Dear Marta,

Here is the worked problem on how the finite speed of light enters the polarization shift of a Rydberg level of H$_2$. I use Gaussian formulas: $e^2$ stands for $q_e^2/4\pi\varepsilon_0$ in SI, and $a$ is the polarizability volume.

## Problem

A Rydberg electron of mass $m$ occupies a circular state, $n=$ 60, $l=n-1$, around an H$_2^+$ core. Model the core as fixed and isotropic, with charge $+e$, an assumed polarizability volume $a=$ 0.5 Å$^3$ and one assumed excitation energy $\hbar\omega=$ 12 eV. Keep its dipole response alone, and drop electron spin and velocity-dependent terms. Find the static polarization shift and the leading retarded correction to it.

## Solution

**1. A slow electron as an oscillator.** Put the electron in an auxiliary isotropic oscillator of frequency $\omega_0$, centred a distance $R$ from the core. Its polarizability at imaginary frequency is $e^2/[m(\omega_0^2+u^2)]$; that of the core is $a\,\omega^2/(\omega^2+u^2)$. Choose

$$\frac{\hbar}{mR^2}\ll\omega_0\ll\frac cR,\qquad \omega_0\ll\omega ,$$

so that the cloud is small compared with $R$ and its motion is slow.

To first order in the core response, the energy has two parts. The mean field of the spherical cloud is that of a static point charge and gives $-e^2a/2R^4$. This part contains the core response at zero frequency, so it has no retardation factor. The correlated fluctuations give the Casimir–Polder energy of two isotropic ground-state systems at zero temperature:

$$U_{\rm CP}=-\frac{\hbar e^2a}{\pi mR^6}\int_0^\infty\! du\,\frac{\omega^2}{\omega^2+u^2}\,\frac{g(uR/c)}{\omega_0^2+u^2},$$

$$g(x)=e^{-2x}(3+6x+5x^2+2x^3+x^4).$$

**2. Removing the spread of the cloud.** We want the local potential $U(R)$, whose average over the cloud is this energy. The position variance per axis is $\hbar/2m\omega_0$, and $\nabla^2R^{-4}=12R^{-6}$. Averaging the static term therefore adds

$$-\frac{e^2a}{2}\,\frac{12}{R^6}\,\frac{\hbar}{4m\omega_0}=-\frac{3\hbar e^2a}{2m\omega_0R^6}.$$

This equals the part of $U_{\rm CP}$ obtained by replacing $g\,\omega^2/(\omega^2+u^2)$ with its zero-frequency value 3. Subtract it, let $\omega_0R/c$ and $\omega_0/\omega$ tend to zero, and set $x=uR/c$, $y=\omega R/c$:

$$U=-\frac{e^2a}{2R^4}-\frac{\hbar e^2a}{\pi mcR^5}\int_0^\infty\!\frac{dx}{x^2}\left[\frac{y^2g(x)}{x^2+y^2}-3\right].$$

**3. The integral.** The integrand equals $(g-3)/x^2-g/(x^2+y^2)$. Since $g'=-2x\,e^{-2x}(1+2x+x^3)$, integration by parts, with vanishing boundary terms, gives

$$\int_0^\infty\frac{g-3}{x^2}dx=-2\int_0^\infty e^{-2x}(1+2x+x^3)\,dx=-\frac{11}{4}.$$

Hence

$$U=-\frac{e^2a}{2R^4}+\frac{\hbar e^2a}{\pi mcR^5}\left[\frac{11}{4}+K(y)\right],\quad K(y)=\int_0^\infty\!\frac{g(x)\,dx}{x^2+y^2}.$$

Because $\int_0^\infty g\,dx=23/4$, we have $0<K<23/4y^2$. For $R\gg c/\omega$ this leaves

$$U\simeq-\frac{e^2a}{2R^4}+\frac{11\,\hbar e^2a}{4\pi mcR^5}.$$

If instead $c\to\infty$ at fixed $R$, then $K\to3\pi/2y$, and the second term becomes the nonadiabatic repulsion $3\hbar e^2a/2m\omega R^6$. The $R^{-5}$ term thus takes the place of that repulsion at long range.

**4. Is the state far enough out?** The orbit radius is $n^2a_0=$ 191 nm, against $c/\omega=$ 16.4 nm. The orbital frequency times $n^2a_0/c$ is $e^2/n\hbar c=$ 1.22 × 10⁻⁴, so the electron is slow in the sense of step 1.

The second term of $U$, in units of $\hbar e^2a/\pi mcR^5$, is plotted against $y=\omega R/c$ together with its instantaneous and retarded limits. The full curve follows $3\pi/2y$ at small $y$ and levels off at $11/4$ at large $y$; the two limits cross at $y=$ 1.71. The vertical line marks the orbit radius for $n=$ 60 and $\hbar\omega=$ 12 eV, at $y=$ 11.6, where the full curve already lies close to the retarded limit.

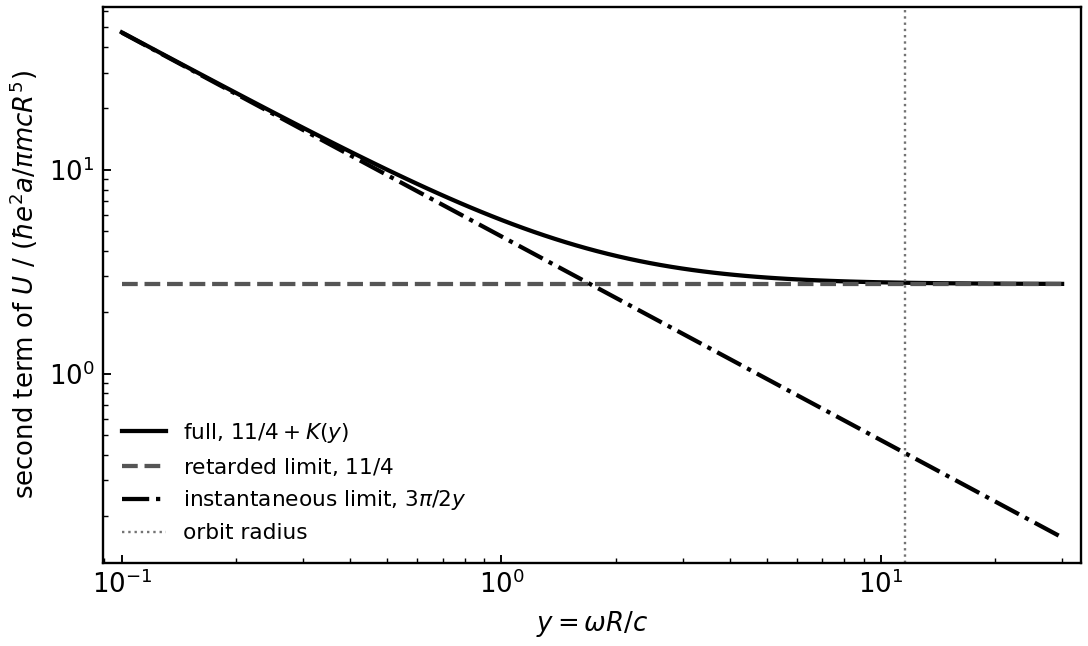

**5. Radial averages.** The radial probability density is proportional to $r^{2n}e^{-2r/na_0}$, so

$$\langle r^{-k}\rangle=\left(\frac{2}{na_0}\right)^k\frac{(2n-k)!}{(2n)!}.$$

This gives $\langle r^{-4}\rangle=$ 7.99 × 10²⁶ m$^{-4}$ and $\langle r^{-5}\rangle=$ 4.34 × 10³³ m$^{-5}$.

**6. Shifts.** With $e^2=$ 2.31 × 10⁻²⁸ J m, $a=$ 5.00 × 10⁻³¹ m$^3$ and $\hbar/mc=$ 3.86 × 10⁻¹³ m:

- Static: $E_4=-\tfrac12e^2a\langle r^{-4}\rangle=$ −4.61 × 10⁻³² J, or $E_4/h=$ −69.5 Hz.
- Retarded $R^{-5}$ term: $E_5=\dfrac{11}{4\pi}\dfrac{\hbar}{mc}e^2a\langle r^{-5}\rangle=$ 1.69 × 10⁻³⁷ J, or $E_5/h=$ 2.55 × 10⁻⁴ Hz.

The units are (J m)(m$^3$)(m$^{-4}$) = J and (m)(J m)(m$^3$)(m$^{-5}$) = J.

Averaging the bound on $K$ shows that the omitted part of the second term, relative to $E_5$, is below

$$\frac{23}{11}\frac{c^2}{\omega^2}\frac{\langle r^{-7}\rangle}{\langle r^{-5}\rangle},$$

which evaluates to 1.71 percent. The instantaneous $R^{-6}$ formula would have given 3.94 × 10⁻⁵ Hz, less than the retarded result.

**Answer for the model core:** the static attraction shifts the level by −69.5 Hz, and the retarded $R^{-5}$ term contributes +2.55 × 10⁻⁴ Hz.

Yours,
Jonas